\section*{Model and conventions}

I want the glancing angle at which a half-grown unit-cell layer of SrTiO$_3$(001) extinguishes the specular electron beam. The surface has two levels: a fraction $c$ of its columns ends one layer height $d$ above the rest. The electrons have kinetic energy $E=$ 20 keV, and the coverage of interest is $c=$ 0.5. For $d$ I take the cubic lattice constant, 3.905 \AA{} (compiled value, room temperature, Yubo Zhang 2017), on the premise that the growing layer has the bulk height.

My premises are single elastic scattering, coherent illumination, no shadowing by steps, and identical columns. A raised column is the same column shifted rigidly upwards by $d$, with the same attenuation below its own top. Its scattering amplitude is finite and non-zero, and I divide its squared modulus out of every intensity. A flat surface then has a central spike of 1.

The $z$ axis points out of the surface, and $\theta$ is the glancing angle in vacuum, measured from the surface plane. The wavenumber is $k=2\pi/\lambda$. With electron mass $m_e$ and speed of light $c_0$, the relativistic energy relation gives
\begin{equation}
k=\frac{\sqrt{E\,(E+2m_ec_0^2)}}{\hbar c_0}.
\label{eq:k}
\end{equation}
This yields $k=$ 73.2 \AA$^{-1}$ and $\lambda=$ 0.08589 \AA.

\section*{Wrong attempt: do not use}

This section contains an error, and its extinction angles are wrong. Primes mark the quantities it spoils.

I resolve the electron wave along the surface normal and find a vertical component of magnitude $k_z=k\sin\theta$. The two levels are separated by $d$, so I write their phase difference as
\begin{equation}
\varphi'=k_z d=kd\sin\theta \qquad\mbox{(wrong)}.
\label{eq:wrongphase}
\end{equation}
Averaging the phase factors of the two levels with weights $1-c$ and $c$, I get the spike
\begin{equation}
S'=\left|1-c+c\,e^{-i\varphi'}\right|^2
=1-4c(1-c)\sin^2\!\left(\frac{kd\sin\theta}{2}\right)
\qquad\mbox{(wrong)}.
\label{eq:wrongspike}
\end{equation}
At $c=1/2$ this vanishes when $\varphi'$ is an odd multiple of $\pi$. With $n=0,1,2,\ldots$ the extinction angles would be
\begin{equation}
\sin\theta'_n=\frac{(2n+1)\pi}{kd}=\frac{(2n+1)\lambda}{2d}
\qquad\mbox{(wrong)}.
\label{eq:wrongangle}
\end{equation}
For $n=0$ I obtain $\theta'_0=$ 0.630 degrees. My wrong conclusion is that at this angle the half-covered surface has no central spike and sends all its normalised intensity into the diffuse part.

\section*{The symptom}

I test the claimed extinction by counting path lengths. Take two scattering points on one vertical line, a distance $d$ apart. The incoming plane wave travels an extra $d\sin\theta$ to reach the lower point. The outgoing wave travels another extra $d\sin\theta$ from the lower point before it is level with the wave from the upper one. The total path difference is
\begin{equation}
\Delta=2d\sin\theta.
\label{eq:path}
\end{equation}
I insert the angle from (\ref{eq:wrongangle}):
\begin{equation}
\Delta(\theta'_n)=2d\,\frac{(2n+1)\lambda}{2d}=(2n+1)\lambda.
\label{eq:symptom}
\end{equation}
This is a whole number of wavelengths. The two levels therefore add in phase, and the spike equals 1 for every coverage. The attempt predicted 0 at half coverage, so it has mistaken full constructive interference for extinction.

Intensity conservation could not have exposed this. If I define the diffuse part as $D'=4c(1-c)\sin^2(\varphi'/2)$, then $S'+D'=1$ for any $\varphi'$ whatever. The sum checks the division of intensity at a given phase, but it contains no information on how that phase depends on angle. The path count supplies this information.

\section*{The faulty line}

The fault is in (\ref{eq:wrongphase}). The quantity $k_z$ belongs to one wave, and $k_zd$ is the phase collected on one leg of the path. Interference after scattering depends on both legs, hence on the difference between the outgoing and incoming wave vectors. The averaging in (\ref{eq:wrongspike}) is sound as algebra; it was given the wrong phase.

\section*{Mended derivation}

\subsection*{Momentum transfer}

Let $\mathbf{k}_i$ and $\mathbf{k}_f$ be the incoming and outgoing wave vectors in vacuum, and let $\mathbf{q}=\mathbf{k}_f-\mathbf{k}_i$. A scatterer at $\mathbf{r}$ contributes the phase factor $e^{-i\mathbf{q}\cdot\mathbf{r}}$. For the specular beam the parallel components of the two wave vectors are equal, while the normal components are $k_{i,z}=-k\sin\theta$ and $k_{f,z}=+k\sin\theta$. Hence
\begin{equation}
q_z=k_{f,z}-k_{i,z}=2k\sin\theta,
\qquad
\varphi=q_zd=2kd\sin\theta.
\label{eq:qz}
\end{equation}
Since $k=2\pi/\lambda$, this phase is $2\pi\Delta/\lambda$, in agreement with (\ref{eq:path}).

\subsection*{Central spike}

I take a periodic patch of $N$ columns at lateral lattice positions $\mathbf{R}_j$, with heights $h_j$ equal to 0 or $d$. Exactly $cN$ of them are raised. The normalised amplitude is
\begin{equation}
A(\mathbf{q}_\parallel)=\frac{1}{N}\sum_{j=1}^{N}
e^{-i\mathbf{q}_\parallel\cdot\mathbf{R}_j}\,u_j,
\qquad u_j=e^{-iq_zh_j}.
\label{eq:amp}
\end{equation}
The central spike is the intensity at $\mathbf{q}_\parallel=0$. There the lateral arrangement drops out, and the sum counts the columns on each level:
\begin{equation}
S=\left|1-c+c\,e^{-i\varphi}\right|^2
=(1-c)^2+c^2+2c(1-c)\cos\varphi.
\label{eq:spike1}
\end{equation}
With $(1-c)^2+c^2=1-2c(1-c)$ and $1-\cos\varphi=2\sin^2(\varphi/2)$ this becomes
\begin{equation}
S=1-4c(1-c)\sin^2\!\left(\frac{q_zd}{2}\right).
\label{eq:spike}
\end{equation}

\subsection*{Sum rule}

I now hold $q_z$ fixed and let $\mathbf{q}_\parallel$ run over the $N$ wave vectors of one surface Brillouin zone that fit the periodic patch. This is a sum in reciprocal space at constant $q_z$, not a sum over a screen at constant incidence. Summing the lateral phase factors over these wave vectors gives $N$ when $j=l$ and zero otherwise, so
\begin{equation}
\sum_{\mathbf{q}_\parallel}|A(\mathbf{q}_\parallel)|^2
=\frac{1}{N^2}\sum_{j,l}u_ju_l^*\,N\delta_{jl}
=\frac{1}{N}\sum_j|u_j|^2=1.
\label{eq:sum}
\end{equation}
I call everything at $\mathbf{q}_\parallel\neq0$ the diffuse part $D$. If the raised columns form a regular pattern, this definition includes the resulting superlattice peaks. Subtracting the spike from the total leaves
\begin{equation}
D=1-S=4c(1-c)\sin^2\!\left(\frac{q_zd}{2}\right).
\label{eq:diffuse}
\end{equation}
The arrangement of islands determines how $D$ is distributed over $\mathbf{q}_\parallel$. It does not change the integrated value at given $c$ and $q_z$.

\subsection*{Out-of-phase angle}

The levels are out of phase when $q_zd=(2n+1)\pi$. From (\ref{eq:qz}),
\begin{equation}
\sin\theta_n=\frac{(2n+1)\pi}{2kd}=\frac{(2n+1)\lambda}{4d},
\label{eq:angle}
\end{equation}
for every $n$ that keeps the right-hand side at or below 1. At these angles
\begin{equation}
S=1-4c(1-c)=(1-2c)^2,\qquad D=4c(1-c).
\label{eq:out}
\end{equation}
At half coverage $S=0$ and $D=1$. For SrTiO$_3$ unit-cell layers the first such angle is $\theta_0=$ 0.315 degrees.

\subsection*{A check by hand}

I take a periodic row of four columns with spacing $b$, the first two raised and the last two not. At the out-of-phase condition their phase factors are $-1,-1,1,1$. The allowed wave vectors are $2\pi m/(4b)$ with $m=0,1,2,3$. Numbering the columns from 0, I find
\begin{equation}
A_0=0,\qquad A_1=\frac{-1+i}{2},\qquad A_2=0,\qquad A_3=\frac{-1-i}{2}.
\label{eq:row}
\end{equation}
The intensities are $0,1/2,0,1/2$. The spike is absent, and the diffuse part sums to 1, as (\ref{eq:out}) requires. At the angle of the wrong attempt all four phase factors are 1 instead. Then $A_0=1$ and the other amplitudes vanish.

\section*{Size of the error}

Comparing (\ref{eq:wrongangle}) with (\ref{eq:angle}) gives $\sin\theta'_n=2\sin\theta_n$. The first three orders at this energy and layer height are:

\begin{center}
\begin{tabular}{ccc}
$n$ & correct $\theta_n$ (degrees) & wrong $\theta'_n$ (degrees)\\
\hline
0 & 0.315 & 0.630\\
1 & 0.945 & 1.891\\
2 & 1.575 & 3.152
\end{tabular}
\end{center}

For the first order the beam would be set 0.315 degrees too high. At that setting $q_zd=2\pi$, so the half-covered surface gives $S=1$ and $D=0$, where the wrong attempt promised $S'=0$ and $D'=1$. The error in the normalised spike is the full range from 0 to 1. Within the two-level model the spike at this angle does not respond to coverage at all.

The normalised central spike $S$ from (\ref{eq:spike}) is plotted against the glancing angle $\theta$, with $c=$ 0.5, $E=$ 20 keV and $d=$ 3.905 \AA{} held fixed. It falls to zero at the correct angle $\theta_0$ and is back at its full height of 1 at the wrong angle $\theta'_0$.

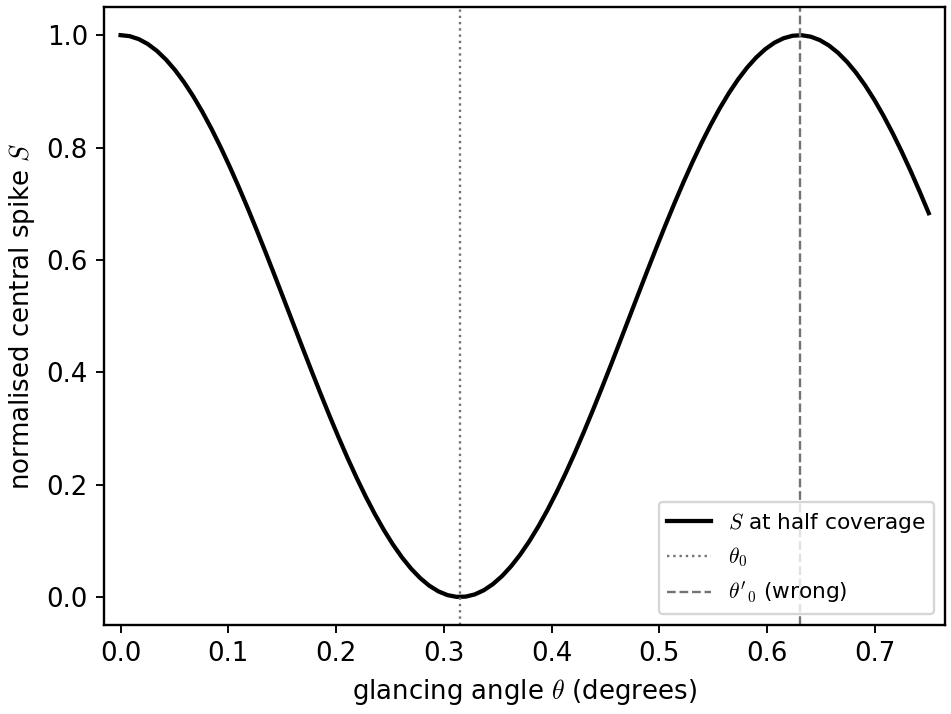

If I set the correct angle $\theta_n$ but keep the wrong formula, then $\varphi'=(2n+1)\pi/2$ and $\sin^2(\varphi'/2)=1/2$. The formula returns
\begin{equation}
S'(\theta_n)=1-2c(1-c),
\label{eq:half}
\end{equation}
which is $1/2$ at half coverage, where the correct spike is 0.

The same slip distorts a coverage reading. Suppose the normalised spike at $\theta_0$ is $S=$ 0.81, a made-up reading, and less than half a layer has grown. The correct and wrong inversions are
\begin{equation}
c=\frac{1-\sqrt{S}}{2},\qquad
c'=\frac{1-\sqrt{2S-1}}{2}\quad\mbox{(wrong)}.
\label{eq:inversion}
\end{equation}
They give $c=$ 0.0500 and $c'=$ 0.106. For $S<1/2$ the wrong inversion has no real solution, so it fails at the half-covered surface, where $S=0$.

The slip also distorts a layer height. If I find the first extinction at $\theta_0$ and insert it into the wrong condition $kd'\sin\theta_0=\pi$, I get $d'=2d$. The inferred step is 7.81 \AA, two unit cells in place of one. The correct condition $2kd\sin\theta_0=\pi$ returns the single unit cell with which I began.